# Magnon degeneracy and chiral splitting: a wrong diagonalisation and its repair

The derivation in Section 2 is **wrong**: it diagonalises a boson Hamiltonian with pair terms by a unitary matrix. Section 1 is correct and serves both that attempt and the mended derivation of Section 5.

## 1. Premises

### Quadratic Hamiltonian

Take the Heisenberg Hamiltonian

$$H=\sum_{\langle ij\rangle}J_{ij}\,\mathbf S_i\cdot\mathbf S_j .$$

- Each pair is counted once. $J_{ij}$ is real, and $J_{ij}>0$ is antiferromagnetic. Spins are dimensionless, of length $S$.
- There are two sublattices $s=1,2$, each a copy of the same Bravais lattice with $N$ sites.
- In the reference (Néel) state, sublattice 1 points along $+z$ in spin space and sublattice 2 along $-z$. Spin axes are independent of crystal axes.
- We work in linear spin-wave theory: $H$ is kept to second order in boson operators. Magnon energies are $\varepsilon=\hbar\omega$.

The Holstein–Primakoff substitution is $S_i^z=S-a_i^\dagger a_i$, $S_i^+\simeq\sqrt{2S}\,a_i$ on sublattice 1, and $S_j^z=-S+b_j^\dagger b_j$, $S_j^+\simeq\sqrt{2S}\,b_j^\dagger$ on sublattice 2. With $n$ the boson number on a site, parallel and antiparallel pairs give

$$\mathbf S_i\cdot\mathbf S_{i'}\simeq S^2-S(n_i+n_{i'})+S(a_i^\dagger a_{i'}+a_{i'}^\dagger a_i),$$

$$\mathbf S_i\cdot\mathbf S_j\simeq-S^2+S(n_i+n_j)+S(a_ib_j+a_i^\dagger b_j^\dagger).$$

Parallel pairs on sublattice 2 follow the first line with $b$ for $a$.

Let $\mathbf r$ run over vectors within a sublattice, and $\boldsymbol\delta$ over vectors from a site of sublattice 1 to sublattice 2. Define

$$A_s(\mathbf k)=S\sum_{\boldsymbol\delta}J_{\boldsymbol\delta}-S\sum_{\mathbf r}J^{(s)}_{\mathbf r}\,(1-\cos\mathbf k\cdot\mathbf r),\qquad B(\mathbf k)=S\sum_{\boldsymbol\delta}J_{\boldsymbol\delta}\,e^{i\mathbf k\cdot\boldsymbol\delta}.\tag{1}$$

The cosine appears because the bonds $\mathbf r$ and $-\mathbf r$ are lattice translates of each other. Hence $A_s(-\mathbf k)=A_s(\mathbf k)$.

Insert $a_i=N^{-1/2}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf x_i}a_{\mathbf k}$, with $\mathbf x_i$ the site position, and likewise for $b_j$. Absorb the phase of $B$ in $b_{-\mathbf k}$. The quadratic part of $H$ is

$$H_2=\sum_{\mathbf k}\left[A_1a_{\mathbf k}^\dagger a_{\mathbf k}+A_2b_{-\mathbf k}^\dagger b_{-\mathbf k}+|B|\,(a_{\mathbf k}b_{-\mathbf k}+a_{\mathbf k}^\dagger b_{-\mathbf k}^\dagger)\right]=\sum_{\mathbf k}\left[\Psi^\dagger M\Psi-A_2\right],\tag{2}$$

$$\Psi=\begin{pmatrix}a_{\mathbf k}\\ b_{-\mathbf k}^\dagger\end{pmatrix},\qquad M=\begin{pmatrix}A+\Delta&|B|\\ |B|&A-\Delta\end{pmatrix},\qquad A=\frac{A_1+A_2}{2},\quad \Delta=\frac{A_1-A_2}{2}.$$

### An MnTe-type model

The geometry and all parameters below are assumed. The numerical results belong to this model, not to the material.

- The lattice is hexagonal, with primitive vectors $a(1,0,0)$, $a(-\tfrac12,\tfrac{\sqrt3}{2},0)$, $c(0,0,1)$ and an assumed ratio $c/a$ = 1.6.
- Mn sites, with assumed spin $S$ = 2.5, lie at the origin (sublattice 1) and at $\boldsymbol\tau=(0,0,c/2)$ (sublattice 2).
- Te sites lie at $\pm(0,a/\sqrt3,c/4)$. They carry no spin, but they decide which bonds are equivalent.

The Mn site group is $D_{3d}$, generated by $C_{3z}$, inversion and the mirror $x\to-x$. The screw operation $\{C_{6z}|\boldsymbol\tau\}$ exchanges the sublattices. The translation $\boldsymbol\tau$ does not map Te onto Te, so it is no symmetry. Neither is inversion about $\boldsymbol\tau/2$, which is that translation times inversion about the origin.

Mn–Mn distances obey $d^2=pa^2+(lc/2)^2$ with $p=0,1,3,4,7,\dots$ and integer $l\ge0$. Even $l$ joins sites of one sublattice. In order of increasing distance the first ten $(p,l)$ are

$$(0,1),\ (1,0),\ (1,1),\ (0,2),\ (3,0),\ (1,2),\ (3,1),\ (4,0),\ (4,1),\ (3,2).$$

The twelve vectors of type $(3,2)$ form two orbits of $D_{3d}$. These are the tenth and eleventh neighbours, equal in length but inequivalent. Write $\mathbf d$ for the six in-plane lattice vectors of length $a$, and put $\boldsymbol\rho_1=a(0,\sqrt3,0)$, $\boldsymbol\rho_{2,3}=a(\mp\tfrac32,-\tfrac{\sqrt3}{2},0)$.

| Exchange | Vectors from sublattice 1 | Number | Ends on sublattice | Assumed value (meV) |
|---|---|---|---|---|
| $J_1$ | $\pm\boldsymbol\tau$ | 2 | 2 | 4 |
| $J_2$ | $\mathbf d$ | 6 | 1 | −0.1 |
| $J_3$ | $\mathbf d\pm\boldsymbol\tau$ | 12 | 2 | 0.5 |
| $J_{10}$ | $\pm(\boldsymbol\rho_n+2\boldsymbol\tau)$ | 6 | 1 | 0.06 |
| $J_{11}$ | $\pm(\boldsymbol\rho_n-2\boldsymbol\tau)$ | 6 | 1 | −0.02 |

All other exchanges are set to zero. The sixfold rotation sends the set $\{\boldsymbol\rho_n\}$ to $\{-\boldsymbol\rho_n\}$, so $J_{10}$ and $J_{11}$ trade places on sublattice 2.

Use the coordinates $X=k_xa/2$, $Y=\sqrt3\,k_ya/2$, $Z=k_zc$. The sums needed are

$$f_1=\tfrac12\sum_{\mathbf d}\cos\mathbf k\cdot\mathbf d=\cos2X+2\cos X\cos Y,$$

$$f_3=\sum_n\cos\mathbf k\cdot\boldsymbol\rho_n=\cos2Y+2\cos3X\cos Y,$$

$$\sum_n\sin\mathbf k\cdot\boldsymbol\rho_n=-2\sin Y\,(\cos3X-\cos Y).$$

Expand $\cos(\mathbf k\cdot\boldsymbol\rho_n\pm Z)$ in (1). The cosine products go into $A$ and the sine products into $\Delta$:

$$A=S\left[2J_1+12J_3+2J_2(f_1-3)+2(J_{10}+J_{11})(f_3\cos Z-3)\right],\tag{3}$$

$$B=2S\,(J_1+2J_3f_1)\cos(Z/2),\tag{4}$$

$$\Delta=4S\,(J_{10}-J_{11})\sin Z\,\sin Y\,(\cos3X-\cos Y).\tag{5}$$

Two points serve for checks.

- At $\mathbf k=0$: $\Delta=0$ and $A=B=A_0$, with $A_0=S(2J_1+12J_3)$ = 35.0 meV.
- At the point P, $(X,Y,Z)=(0,2\pi/3,\pi/2)$: $A$ = 35.90 meV, $B$ = 14.14 meV and $\Delta=3\sqrt3\,S(J_{10}-J_{11})$ = 1.04 meV.

## 2. The attempt (wrong)

**Step 1.** $M$ is Hermitian, so introduce new bosons $\alpha,\beta$ by a unitary rotation:

$$\Psi=U\begin{pmatrix}\alpha_{\mathbf k}\\ \beta_{-\mathbf k}^\dagger\end{pmatrix},\qquad U=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}.\tag{W1}$$

**Step 2.** The off-diagonal element of $U^\dagger MU$ is $|B|\cos2\theta-\Delta\sin2\theta$. Put $\Lambda=\sqrt{\Delta^2+|B|^2}$ and choose $\cos2\theta=\Delta/\Lambda$, $\sin2\theta=|B|/\Lambda$. Then

$$U^\dagger MU=\operatorname{diag}(A+\Lambda,\ A-\Lambda).\tag{W2}$$

**Step 3.** Write $H_2=\sum_{\mathbf k}(\lambda_+\alpha^\dagger\alpha+\lambda_-\beta^\dagger\beta)+\text{const}$ and read off the magnon energies:

$$\lambda_\pm=A\pm\sqrt{\Delta^2+|B|^2}\qquad\text{(wrong)}.\tag{W3}$$

At P this gives 50.08 meV and 21.72 meV, a supposed chiral splitting of 28.36 meV.

## 3. The symptom

**A splitting survives where symmetry forbids one.** Set $J_{10}=J_{11}$. Every exchange now depends on distance alone, so the translation $\boldsymbol\tau$ is a symmetry of $H$. Combine it with a spin rotation by $\pi$ about the spin $x$ axis. The combined operation

- leaves $H$ and the Néel state invariant,
- keeps $\mathbf k$,
- reverses $S^z_{\rm tot}$.

It therefore maps each magnon onto a second one with the same wave vector and energy and the opposite spin. The two branches must coincide at every $\mathbf k$.

Equation (5) does give $\Delta=0$ in this case. Yet (W3) leaves $\lambda_+-\lambda_-=2|B|$, which is 28.28 meV at P.

**A conserved quantity oscillates.** At $\mathbf k=0$, for any $J_{10}$ and $J_{11}$, Step 2 gives $\theta=\pi/4$. Then

$$\alpha_0=\frac{a_0+b_0^\dagger}{\sqrt2}\ \propto\ S^+_{\rm tot}$$

to linear order in the bosons. The total spin commutes with a Heisenberg Hamiltonian, so $\alpha_0$ is constant in time. The attempt makes it oscillate with the energy $\lambda_+=2A_0$ = 70.0 meV.

## 4. The faulty line

The fault is in **(W1)**, in the claim that $\alpha$ and $\beta$ are bosons. Equation (W2) is correct matrix algebra, but Step 3 needs that claim.

The spinor $\Psi$ holds one annihilator and one creator. Since $[b^\dagger,b]=-1$, its commutator matrix is

$$[\Psi_\mu,\Psi_\nu^\dagger]=(\sigma_z)_{\mu\nu},\qquad\sigma_z=\operatorname{diag}(1,-1).$$

The operators defined by (W1) have the commutator matrix $U^\dagger\sigma_zU$. Its elements give

$$[\alpha,\alpha^\dagger]=[\beta,\beta^\dagger]=\cos2\theta=\frac{\Delta}{\Lambda},\qquad[\alpha,\beta]=-\sin2\theta=-\frac{|B|}{\Lambda}.$$

Bosons require 1 and 0. At P the values are 0.0733 and −0.997. Where $\Delta=0$ and $B\ne0$, $\alpha$ commutes with its own adjoint. So $\alpha^\dagger\alpha$ is no number operator, and its coefficient is no excitation energy.

No other unitary matrix helps. A unitary matrix that preserves $\sigma_z$ commutes with it, is therefore diagonal, and cannot remove $|B|$. The values (W3) are the one-particle energies of a different Hamiltonian, with the hopping term $|B|(a^\dagger b+b^\dagger a)$ in place of the pair terms of (2).

## 5. The mended derivation

### Paraunitary diagonalisation

Assume that $M$ is positive definite; this is proved for the model below. Put $\Psi=T(\alpha_{\mathbf k},\beta_{-\mathbf k}^\dagger)^{\mathsf T}$. The new operators are bosons if $T$ is *paraunitary*:

$$T\sigma_zT^\dagger=\sigma_z.\tag{6}$$

A hyperbolic rotation satisfies (6):

$$T=\begin{pmatrix}\cosh\eta&-\sinh\eta\\ -\sinh\eta&\cosh\eta\end{pmatrix}.$$

The elements of $T^\dagger MT$ are

- diagonal: $A\cosh2\eta-|B|\sinh2\eta\pm\Delta$,
- off-diagonal: $|B|\cosh2\eta-A\sinh2\eta$.

The term $\Delta\sigma_z$ of $M$ passes through unchanged, because $T^\dagger\sigma_zT=\sigma_z$. It takes no part in fixing $\eta$. The off-diagonal element vanishes for

$$\tanh2\eta=\frac{|B|}{A},\qquad\cosh2\eta=\frac AE,\qquad E=\sqrt{A^2-|B|^2}.$$

Use $\beta\beta^\dagger=\beta^\dagger\beta+1$ in (2):

$$H_2=\sum_{\mathbf k}\left[\varepsilon_+\alpha_{\mathbf k}^\dagger\alpha_{\mathbf k}+\varepsilon_-\beta_{-\mathbf k}^\dagger\beta_{-\mathbf k}+E-A\right],$$

$$\boxed{\ \varepsilon_\pm=\hbar\omega_\pm=\sqrt{A^2-|B|^2}\pm\Delta\ }\tag{7}$$

Both energies are even in $\mathbf k$. The splitting is $\varepsilon_+-\varepsilon_-=2\Delta=A_1-A_2$, and the exchanges between the sublattices drop out of it.

The Heisenberg equation gives the same result. From (2), $i\hbar\dot\Psi=\sigma_zM\Psi$, so the frequencies come from $\sigma_zM$ and not from $M$. Its characteristic equation is $(x-\Delta)^2=A^2-|B|^2$, with roots $\varepsilon_+$ and $-\varepsilon_-$.

Both symptoms are gone. The branches coincide for $\Delta=0$, and both energies tend to zero as $\mathbf k\to0$, where $A-|B|\to0$.

### Chirality

By $T^\dagger\sigma_zT=\sigma_z$,

$$S^z_{\rm tot}=\sum_{\mathbf k}(b^\dagger b-a^\dagger a)=\sum_{\mathbf k}(\beta^\dagger\beta-\alpha^\dagger\alpha).$$

An $\alpha$ magnon carries spin $-1$ and a $\beta$ magnon spin $+1$. On sublattice 1, $S^+$ is proportional to $a=\alpha\cosh\eta-\beta^\dagger\sinh\eta$. The two terms vary as $e^{-i\omega_+t}$ and $e^{+i\omega_-t}$, so the modes precess in opposite senses. In this sense $2\Delta$ is a *chiral* splitting.

### What the spin space group requires of $\Delta$

An element $[C\,\|\,Q]$ of a spin space group applies a rotation $C$ to the spins and, independently, a space operation $Q=\{R|\mathbf t\}$ to the sites. Let $Q$ preserve the exchange constants and exchange the sublattices. Let $C_2$ be the spin rotation by $\pi$ about $x$. Then $[C_2\,\|\,Q]$ leaves $H$ and the Néel state invariant.

$Q$ carries a bond $\mathbf r$ of either sublattice to the bond $R\mathbf r$ of the other, so $J^{(2)}_{R\mathbf r}=J^{(1)}_{\mathbf r}$ and $J^{(1)}_{R\mathbf r}=J^{(2)}_{\mathbf r}$. By (1), $A_1$ and $A_2$ trade places under $\mathbf k\to R\mathbf k$. Together with the evenness of $A_s$,

$$\Delta(R\mathbf k)=-\Delta(\mathbf k),\qquad\Delta(-\mathbf k)=\Delta(\mathbf k).\tag{8}$$

- **Exchange by a translation**, $R=1$: $\Delta=-\Delta$, so $\Delta=0$ at every $\mathbf k$.
- **Exchange by inversion**, $R=-1$: $\Delta$ is both odd and even, so again $\Delta=0$ at every $\mathbf k$.
- **Exchange by a rotation or screw, and by neither of the above** (an altermagnet): $\Delta$ may be non-zero. It changes sign under $R$ and vanishes wherever $R\mathbf k=\pm\mathbf k$ up to a reciprocal lattice vector.

For the form near $\mathbf k=0$, use cylindrical coordinates $(k_\perp,\vartheta,k_z)$ and expand $\Delta$ in terms $k_z^{\mu}k_\perp^{|m|+2\nu}e^{im\vartheta}$, with integers $\mu,\nu\ge0$. The conditions are:

- Evenness requires $\mu+m$ to be even.
- An $n$-fold rotation about $z$ that keeps the sublattices requires $m\equiv0\pmod n$.
- One that exchanges them requires $e^{2\pi im/n}=-1$, that is $m\equiv n/2\pmod n$.
- An exchanging $C_{2x}$ requires $\Delta$ to be odd under $(\vartheta,k_z)\to(-\vartheta,-k_z)$.

Lowest degrees 2, 4 and 6 are called $d$, $g$ and $i$ wave. One case of each follows, with $\vartheta_0$ a constant.

| Keeps the sublattices | Exchanges them | Lowest allowed term | Wave |
|---|---|---|---|
| $C_{2z}$ | $C_{4z}$ | $k_\perp^2\sin(2\vartheta+\vartheta_0)$ | $d$ |
| $C_{3z}$ | $C_{6z}$ | $k_zk_\perp^3\sin(3\vartheta+\vartheta_0)$ | $g$ |
| $C_{6z}$ | $C_{2x}$ | $k_\perp^6\sin6\vartheta$ | $i$ |

The amplitude follows from (1). The sums $\sum_{\mathbf r}J^{(s)}_{\mathbf r}$ are equal on the two sublattices, so

$$\Delta=\frac S2\sum_{\mathbf r}\left(J^{(1)}_{\mathbf r}-J^{(1)}_{R\mathbf r}\right)\cos\mathbf k\cdot\mathbf r.\tag{9}$$

A splitting needs two paths $\mathbf r$ and $R\mathbf r$ within one sublattice that carry different exchanges.

### Application to the model

The same-sublattice shells $(1,0)$, $(0,2)$, $(3,0)$, $(1,2)$ and $(4,0)$ are each a single orbit of $D_{3d}$, and $C_{6z}$ maps each onto itself. They would cancel in (9) whatever their exchange constants. The shell $(3,2)$ is the first to contribute, through $J_{10}-J_{11}$. Expanding (5) to lowest order,

$$\Delta\simeq\frac{3\sqrt3}{4}\,S\,(J_{10}-J_{11})\,a^3c\;k_zk_y\,(k_y^2-3k_x^2).$$

This is the $g$ wave of the table, with the four nodal planes $k_z=0$, $k_y=0$ and $k_y=\pm\sqrt3\,k_x$.

It remains to show that $M$ is positive definite. In the first Brillouin zone $|Z|\le\pi$; with $f_1\ge-3$ and $J_1>6J_3$, equation (4) gives $B\ge0$. The exchanges $J_2$ and $J_{11}$ are negative and cannot lower $A_s$. Each $J_{10}$ vector is a sum of two $J_3$ vectors, and the six of them use each of the twelve once. The inequality $1-\cos(x+y)\le2(1-\cos x)+2(1-\cos y)$ then gives

$$A_s-B\ \ge\ 2SJ_1\left(1-\cos\frac Z2\right)+S\,(J_3-2J_{10})\sum_{\boldsymbol\delta=\mathbf d\pm\boldsymbol\tau}(1-\cos\mathbf k\cdot\boldsymbol\delta).$$

Since $J_3>2J_{10}$, both $A_1$ and $A_2$ exceed $|B|$ for $\mathbf k\ne0$. So $M$ is positive definite there, and (7) holds with $\varepsilon_\pm>0$.

### Check without any transformation

At fixed $\mathbf k$, (2) conserves $n_a-n_b$. In the number basis it is tridiagonal within each sector. The diagonal elements are $A_1n_a+A_2n_b$, and the element to the state with one more pair is $|B|\sqrt{(n_a+1)(n_b+1)}$.

Diagonalise the sectors $n_a-n_b=0,+1,-1$ numerically at P, with 20 states each. The lowest levels of the sectors $+1$ and $-1$ lie 34.04 meV and 31.96 meV above the ground level. Equation (7) gives 34.04 meV and 31.96 meV.

## 6. Size of the error

The two spectra have the same product:

$$\lambda_+\lambda_-=\varepsilon_+\varepsilon_-=A^2-|B|^2-\Delta^2=\det M.$$

So the attempt multiplies the upper branch by a factor $\kappa$ and divides the lower branch by the same factor. For the branches and for the splitting,

$$\kappa=\frac{A+\Lambda}{E+|\Delta|}\ge1,\qquad\frac{\lambda_+-\lambda_-}{|\varepsilon_+-\varepsilon_-|}=\sqrt{1+\frac{|B|^2}{\Delta^2}}.\tag{10}$$

The spectra agree if and only if $B=0$. In the model this is the zone face $Z=\pm\pi$, so a check made there misses the slip. A check that the energies are positive misses it too, because both pairs are positive when $M$ is positive definite.

The table lists the model's energies in meV, from (3)–(5), (7) and (W3).

| $(X,Y,Z)$ | $\varepsilon_+$ | $\varepsilon_-$ | $\varepsilon_+-\varepsilon_-$ | $\lambda_+$ (wrong) | $\lambda_-$ (wrong) | $\lambda_+-\lambda_-$ (wrong) |
|---|---|---|---|---|---|---|
| $\mathbf k\to0$ | 0 | 0 | 0 | 70.00 | 0 | 70.00 |
| $(0,\pi/6,\pi/8)$ | 11.48 | 11.44 | 0.04 | 67.96 | 1.93 | 66.03 |
| $(0,\pi/3,\pi/4)$ | 21.57 | 21.08 | 0.49 | 62.69 | 7.25 | 55.43 |
| P: $(0,2\pi/3,\pi/2)$ | 34.04 | 31.96 | 2.08 | 50.08 | 21.72 | 28.36 |
| $(0,-2\pi/3,\pi/2)$ | 31.96 | 34.04 | -2.08 | 50.08 | 21.72 | 28.36 |
| $(0,2\pi/3,0)$ | 29.45 | 29.45 | 0 | 55.60 | 15.60 | 40.00 |

**Branch energies.** At P, $\kappa$ = 1.47. The upper branch comes out 47% too high and the lower one 32% too low.

**Long waves.** On the $k_z$ axis $\Delta=0$, and (3) and (4) give $A-B\simeq DZ^2$ with $D=A_0/8-3S(J_{10}+J_{11})$ = 4.08 meV. The correct branches are degenerate and linear, $\varepsilon_\pm\simeq\sqrt{2A_0D}\,|Z|$, with a coefficient of 16.9 meV. The attempt gives one quadratic branch, $\lambda_-\simeq DZ^2$, and one that starts at $2A_0$.

The wrong branches $\lambda_\pm$ start 70.0 meV apart, enclose the correct pair, and close onto it only at the zone face $Z=\pi$, where $B=0$. The figure shows (W3) and (7) for the model's exchanges along the line $(X,Y,Z)=(0,4Z/3,Z)$, which passes through the first four points of the table. The correct branches $\varepsilon_\pm$ rise together from zero and stay close, with a splitting of 2.08 meV at P.

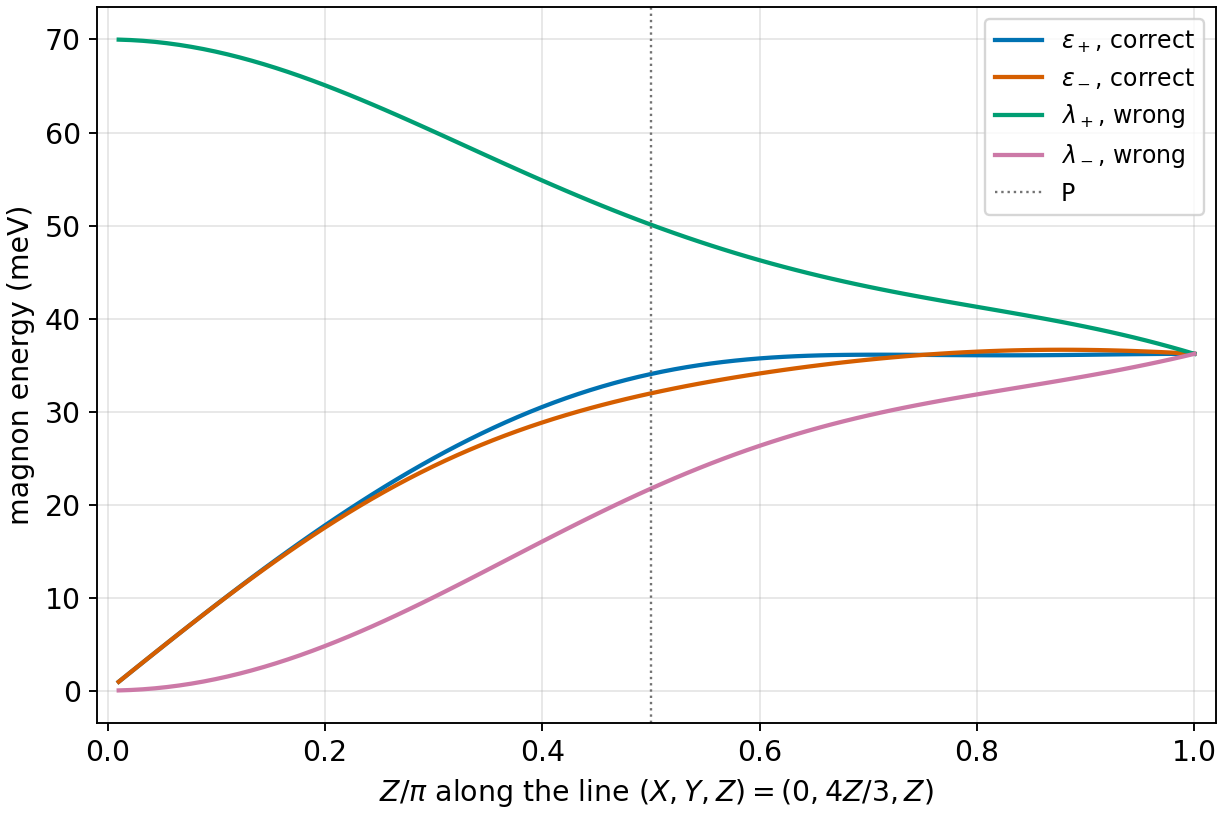

**Angular form.** The fourth and fifth rows are related by the exchanging rotation $C_{6z}^3$. The true splitting reverses between them, as (8) requires, and it vanishes on the nodal plane of the last row. The wrong splitting keeps its sign and is 40.00 meV at that nodal point. The $g$-wave pattern is lost.

**Chiral splitting.** At P the correct value is $6\sqrt3\,S(J_{10}-J_{11})$ = 2.08 meV. The attempt gives 28.36 meV, too large by a factor of 13.6. Subtracting the spurious $2|B|$ does not repair it, since the remainder

$$2(\Lambda-|B|)=\frac{2\Delta^2}{\Lambda+|B|}$$

starts at second order in $J_{10}-J_{11}$, whereas the true splitting is linear in that difference. At P the remainder is 0.076 meV, too small by a factor of 27.